\paragraph{Conventions.}
A correction $E_c$ is added to an approximate energy $E_a$ to make it piecewise linear in the occupations of a localised subspace. In Problems 1--4 the subspace is one orbital with spin occupations $0\le n_\uparrow,n_\downarrow\le 1$, and
\begin{equation}
N=n_\uparrow+n_\downarrow,\qquad M=n_\uparrow-n_\downarrow,\qquad
f_{\sigma\sigma'}=\frac{\partial^2E_a}{\partial n_\sigma\,\partial n_{\sigma'}} .
\end{equation}
Problems 2--4 rest on two premises: the curvatures $f_{\sigma\sigma'}$ are constants, with $f_{\uparrow\downarrow}>0$, and the values of $E_a$ at the four integer corners $(n_\uparrow,n_\downarrow)$ are accepted as the reference.

\paragraph{Problem 1. Why the flat plane has a fold.}
The corner states have energies $E_{00}$, $E_{10}$, $E_{01}$, $E_{11}$, with $\Delta=E_{11}+E_{00}-E_{10}-E_{01}>0$. Find the lowest ensemble energy at given occupations.

\emph{Solution.}
Give the doubly occupied state the weight $p$. The singly occupied states then have weights $n_\uparrow-p$ and $n_\downarrow-p$, and the empty state has $1-N+p$. The mean energy depends on $p$ through the term $p\Delta$, so the minimum lies at the smallest $p$ that leaves no weight negative, $p=\max(0,N-1)$:
\begin{equation}\label{eq:plane}
E_{\rm flat}=E_{00}+n_\uparrow(E_{10}-E_{00})+n_\downarrow(E_{01}-E_{00})+\Delta\max(0,N-1).
\end{equation}
These are two plane triangles joined along $N=1$. If $E_{10}=E_{01}$, the energy is independent of $M$.

\paragraph{Problem 2. Three corners fix the correction; four are too many.}
Find every quadratic polynomial $E_-$ that cancels all curvatures of $E_a$ and vanishes at $(0,0)$, $(1,0)$ and $(0,1)$. Does it vanish at $(1,1)$?

\emph{Solution.}
A quadratic in two variables has six coefficients. Cancelling the curvatures fixes three:
\begin{equation}
E_-=c_0+c_\uparrow n_\uparrow+c_\downarrow n_\downarrow
-\tfrac12 f_{\uparrow\uparrow}n_\uparrow^2-\tfrac12 f_{\downarrow\downarrow}n_\downarrow^2-f_{\uparrow\downarrow}n_\uparrow n_\downarrow .
\end{equation}
The empty corner gives $c_0=0$, and the singly occupied corners give $c_\sigma=f_{\sigma\sigma}/2$. No freedom remains, so the unique solution is
\begin{equation}\label{eq:lower}
E_-=\tfrac12\sum_\sigma f_{\sigma\sigma}\,n_\sigma(1-n_\sigma)-f_{\uparrow\downarrow}\,n_\uparrow n_\downarrow .
\end{equation}
The sum $E_a+E_-$ is a plane through the three corner energies, and therefore equals \eqref{eq:plane} for $N\le1$. At the fourth corner $E_-=-f_{\uparrow\downarrow}\neq0$. No single quadratic serves the whole square, and the triangle $N\ge1$ needs its own branch.

\paragraph{Problem 3. Where the derivative discontinuity comes from.}
Find the branch $E_+$ that cancels the curvatures and vanishes at $(1,1)$, $(1,0)$ and $(0,1)$. How does it join $E_-$?

\emph{Solution.}
Use the hole occupations $1-n_\sigma$. A second derivative acquires two minus signs, so the curvatures are unchanged, while the three corners become those of Problem 2. The unique solution is thus
\begin{equation}\label{eq:upper}
E_+=\tfrac12\sum_\sigma f_{\sigma\sigma}\,n_\sigma(1-n_\sigma)-f_{\uparrow\downarrow}(1-n_\uparrow)(1-n_\downarrow).
\end{equation}
Subtracting \eqref{eq:lower} gives
\begin{equation}\label{eq:kink}
E_+-E_-=f_{\uparrow\downarrow}\,(N-1).
\end{equation}
The branches agree on $N=1$, where the slope with respect to $N$ jumps by $f_{\uparrow\downarrow}$. In the corner combination $\Delta$ of a quadratic $E_a$, all terms cancel except $f_{\uparrow\downarrow}n_\uparrow n_\downarrow$. Hence $\Delta=f_{\uparrow\downarrow}$, and the jump is the one that \eqref{eq:plane} demands.

\paragraph{Problem 4. The sign and the factor in $J$.}
Rewrite both branches in $N$ and $M$, and identify the parameters.

\emph{Solution.}
In \eqref{eq:lower} put $1-n_\uparrow=1-N+n_\downarrow$, and likewise for the other spin:
\begin{equation}
E_-=\frac{1-N}{2}\,\bigl(f_{\uparrow\uparrow}n_\uparrow+f_{\downarrow\downarrow}n_\downarrow\bigr)
-\Bigl(f_{\uparrow\downarrow}-\frac{f_{\uparrow\uparrow}+f_{\downarrow\downarrow}}{2}\Bigr)n_\uparrow n_\downarrow .
\end{equation}
Define
\begin{equation}\label{eq:UJ}
U_\sigma=f_{\sigma\sigma},\qquad
J=\frac{2f_{\uparrow\downarrow}-f_{\uparrow\uparrow}-f_{\downarrow\downarrow}}{4},
\end{equation}
so that the last bracket is $2J$. With $n_{\uparrow,\downarrow}=(N\pm M)/2$ and $n_\uparrow n_\downarrow=(N^2-M^2)/4$,
\begin{equation}\label{eq:scalar}
E_-=\frac{U_\uparrow+U_\downarrow}{4}(N-N^2)+\frac J2(M^2-N^2)+\frac{U_\uparrow-U_\downarrow}{4}(M-NM).
\end{equation}
Passing to holes means $N\to2-N$ and $M\to-M$. The first bracket becomes $(N-1)-(N-1)^2$ and the second $M^2-(N-2)^2$. The third, $M(1-N)$, is unchanged, because both factors reverse sign.

The chain rule gives the meaning of $J$:
\begin{equation}\label{eq:meaning}
\Bigl(\frac{\partial^2E_a}{\partial M^2}\Bigr)_{N}=-J,\qquad
\Bigl(\frac{\partial^2E_a}{\partial N^2}\Bigr)_{M}=\frac{U_\uparrow+U_\downarrow}{2}+J .
\end{equation}
For $J>0$ the approximate energy is concave in $M$, so that on $N=1$ it lies above the flat plane between the corners. On this line both $U$ terms vanish and $E_c=\tfrac12J(M^2-1)$.

\paragraph{Problem 5. What the traces assume.}
Let the subspace have $d$ orthonormal orbitals, with Hermitian occupation matrices $\hat n_\sigma$, unit matrix $\hat P$, $\hat N=\hat n_\uparrow+\hat n_\downarrow$ and $\hat M=\hat n_\uparrow-\hat n_\downarrow$. Assume that the second-order change of $E_a$ is $\tfrac12\sum_{\sigma\sigma'}f_{\sigma\sigma'}\mathrm{Tr}[\delta\hat n_\sigma\,\delta\hat n_{\sigma'}]$ with constant $f_{\sigma\sigma'}$. Find the quadratic correction that cancels it and is invariant under a common unitary rotation of the orbitals. Require $E_-$ to vanish for the empty subspace and for one electron of either spin, and $E_+$ for the full subspace and for one hole of either spin.

\emph{Solution.}
Cancellation fixes the quadratic part. An invariant linear function of $\hat n_\sigma$ is a multiple of $\mathrm{Tr}\,\hat n_\sigma$, which leaves three constants per branch. For one electron in one orbital $\mathrm{Tr}\,\hat n_\sigma=\mathrm{Tr}\,\hat n_\sigma^2=1$, so the constants are those of Problem 2. The unique branches are therefore the traces of \eqref{eq:lower} and \eqref{eq:upper}, with $\hat P$ in place of 1.

Since $\mathrm{Tr}[\hat n_\uparrow\hat n_\downarrow]=\mathrm{Tr}[\hat n_\downarrow\hat n_\uparrow]$, the algebra of Problem 4 holds even if the matrices do not commute. Equation \eqref{eq:kink} becomes $E_+-E_-=f_{\uparrow\downarrow}(\mathrm{Tr}\,\hat N-d)$, so the branches are joined at half filling. The result is the Burgess--Linscott--O'Regan (BLOR) functional. For $\mathrm{Tr}\,\hat N\le d$,
\begin{equation}\label{eq:blorlow}
\begin{split}
E_c={}&\frac{U_\uparrow+U_\downarrow}{4}\mathrm{Tr}[\hat N-\hat N^2]+\frac J2\mathrm{Tr}[\hat M^2-\hat N^2]\\
&+\frac{U_\uparrow-U_\downarrow}{4}\mathrm{Tr}[\hat M-\hat N\hat M],
\end{split}
\end{equation}
and for $\mathrm{Tr}\,\hat N\ge d$,
\begin{equation}\label{eq:blorhigh}
\begin{split}
E_c={}&\frac{U_\uparrow+U_\downarrow}{4}\mathrm{Tr}[(\hat N-\hat P)-(\hat N-\hat P)^2]
+\frac J2\mathrm{Tr}[\hat M^2-(\hat N-2\hat P)^2]\\
&+\frac{U_\uparrow-U_\downarrow}{4}\mathrm{Tr}[\hat M-\hat N\hat M].
\end{split}
\end{equation}
For $d>1$, integer occupations alone do not make the correction vanish. If the $\hat n_\sigma$ are commuting projectors, $E_-$ equals $-f_{\uparrow\downarrow}$ times the number of doubly occupied orbitals, and $E_+$ equals $-f_{\uparrow\downarrow}$ times the number of empty ones. The zeros among these states are those with the most singly occupied orbitals at the given electron number.

\paragraph{Problem 6. Curvatures for stretched Li$_2$.}
Model Li$_2$ at infinite separation as two independent atoms, each with one frozen $2s$ orbital as its subspace. In atomic units take
\begin{equation}
\varphi(r)=\sqrt{\frac{\zeta^5}{3\pi}}\;r\,e^{-\zeta r},
\end{equation}
with the assumed exponent $\zeta$ = 0.65. The kinetic energy and the frozen core enter through a constant orbital energy $\varepsilon$. The valence density has Hartree energy and local spin-density exchange, with no correlation term. Find $U_\sigma$ and $J$ for the spin-restricted molecule. All numbers below belong to this model.

\emph{Solution.}
With spin densities $n_\sigma\varphi^2$, each atom has
\begin{equation}\label{eq:model}
E_a=\varepsilon N+\tfrac12FN^2-C\bigl(n_\uparrow^{4/3}+n_\downarrow^{4/3}\bigr).
\end{equation}
In terms of the radial density $w=4\pi r^2\varphi^2$, the Coulomb integral is
\begin{equation}
F=2\int_0^\infty\frac{w(r)}{r}\int_0^r w(t)\,dt\,dr=\frac{93}{256}\,\zeta ,
\end{equation}
and the exchange coefficient is
\begin{equation}
\begin{split}
C&=\frac32\Bigl(\frac{3}{4\pi}\Bigr)^{1/3}\int\varphi^{8/3}\,d^3r\\
&=6\pi\Bigl(\frac{3}{4\pi}\Bigr)^{1/3}(3\pi)^{-4/3}\Bigl(\frac38\Bigr)^{17/3}\Gamma\Bigl(\frac{17}{3}\Bigr)\,\zeta .
\end{split}
\end{equation}
This gives $F$ = 6.43 eV and $C$ = 2.75 eV.

The doubly occupied bonding orbital $(\varphi_A+\varphi_B)/\sqrt2$ puts $n_\uparrow=n_\downarrow=\tfrac12$ on each atom. Since \eqref{eq:model} is not quadratic, we evaluate the curvatures at this point and then hold them fixed. From $f_{\uparrow\downarrow}=F$ and $f_{\sigma\sigma}=F-\tfrac49Cn_\sigma^{-2/3}$, the definitions \eqref{eq:UJ} give
\begin{equation}
J=\tfrac29\,2^{2/3}\,C,\qquad U_\uparrow=U_\downarrow=U=F-2J .
\end{equation}
Thus $U$ = 4.48 eV and $J$ = 0.970 eV. The third BLOR term is absent because the two $U_\sigma$ are equal.

\paragraph{Problem 7. What BLOR does to stretched Li$_2$.}
Find the energy of the spin-restricted molecule relative to two spin-polarised atoms, without and with the correction. Then move a fraction $\delta$ of an electron from one atom to the other, with $0\le\delta\le1$ and $M=0$ on both, and compare with the flat plane.

\emph{Solution.}
Each atom sits at $N=1$, $M=0$, where \eqref{eq:plane} requires the energy $E_{10}$. The uncorrected molecule has instead the static-correlation error
\begin{equation}
D=2\bigl[E_a(\tfrac12,\tfrac12)-E_a(1,0)\bigr]=2\bigl(1-2^{-1/3}\bigr)C ,
\end{equation}
which is 1.13 eV. BLOR adds $-J/2$ per restricted atom, whatever the value of $U$, and nothing to the polarised atoms. The error falls to $D-J$ = 0.165 eV. The fraction removed,
\begin{equation}
\frac JD=\frac{2^{2/3}}{9\,(1-2^{-1/3})},
\end{equation}
is 85.5\,\%, independent of $\zeta$.

The origin of the remainder follows from the binomial series of \eqref{eq:model} on $N=1$:
\begin{equation}
E_a=E_a(\tfrac12,\tfrac12)-\frac J2M^2-\frac{5J}{108}M^4-\dots
\end{equation}
BLOR cancels the $M^2$ term. The remainder comes from the higher powers, taken between $M=0$ and $|M|=1$; the quartic term of the two atoms contributes $5J/54$ = 0.0898 eV to it.

After the charge transfer, the atom with $N=1-\delta$ takes \eqref{eq:blorlow} and the atom with $N=1+\delta$ takes \eqref{eq:blorhigh}. Their corrections are equal and add up to
\begin{equation}
U\delta(1-\delta)-J(1-\delta)^2=-J+(U+2J)\,\delta-(U+J)\,\delta^2 .
\end{equation}
The uncorrected energy of the pair is even in $\delta$, and by \eqref{eq:meaning} it rises as $(U+J)\delta^2+O(\delta^4)$. The quadratic terms cancel, and $U+2J=F$, so the corrected molecule has
\begin{equation}
E_{\rm tot}-2E_{10}=(D-J)+F\delta+O(\delta^4).
\end{equation}
The flat plane \eqref{eq:plane} requires $\Delta\,\delta$ for this difference, and the corners of \eqref{eq:model} give $\Delta=F$. In the model of stretched Li$_2$, BLOR thus replaces the zero initial slope against charge transfer by the flat-plane slope of 6.43 eV per electron, and lowers the dissociation error from 1.13 eV to 0.165 eV.

The energy $E_{\rm tot}-2E_{10}$ is plotted against the transferred charge $\delta$, from the full model \eqref{eq:model} with $\zeta$ = 0.65, $M=0$ on both atoms, and $U$ and $J$ held fixed. The uncorrected curve starts with zero slope, 1.13 eV above the flat plane, and then sags below it. The corrected curve runs nearly parallel to the plane, with an offset that is largest at $\delta=0$, 0.165 eV, and vanishes at $\delta=1$, where both atoms reach integer corners.

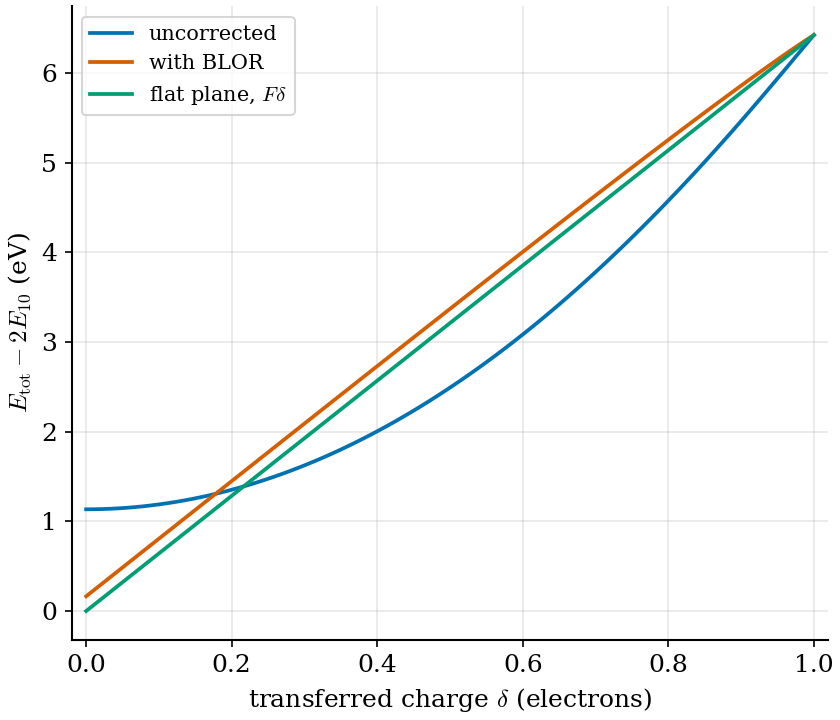

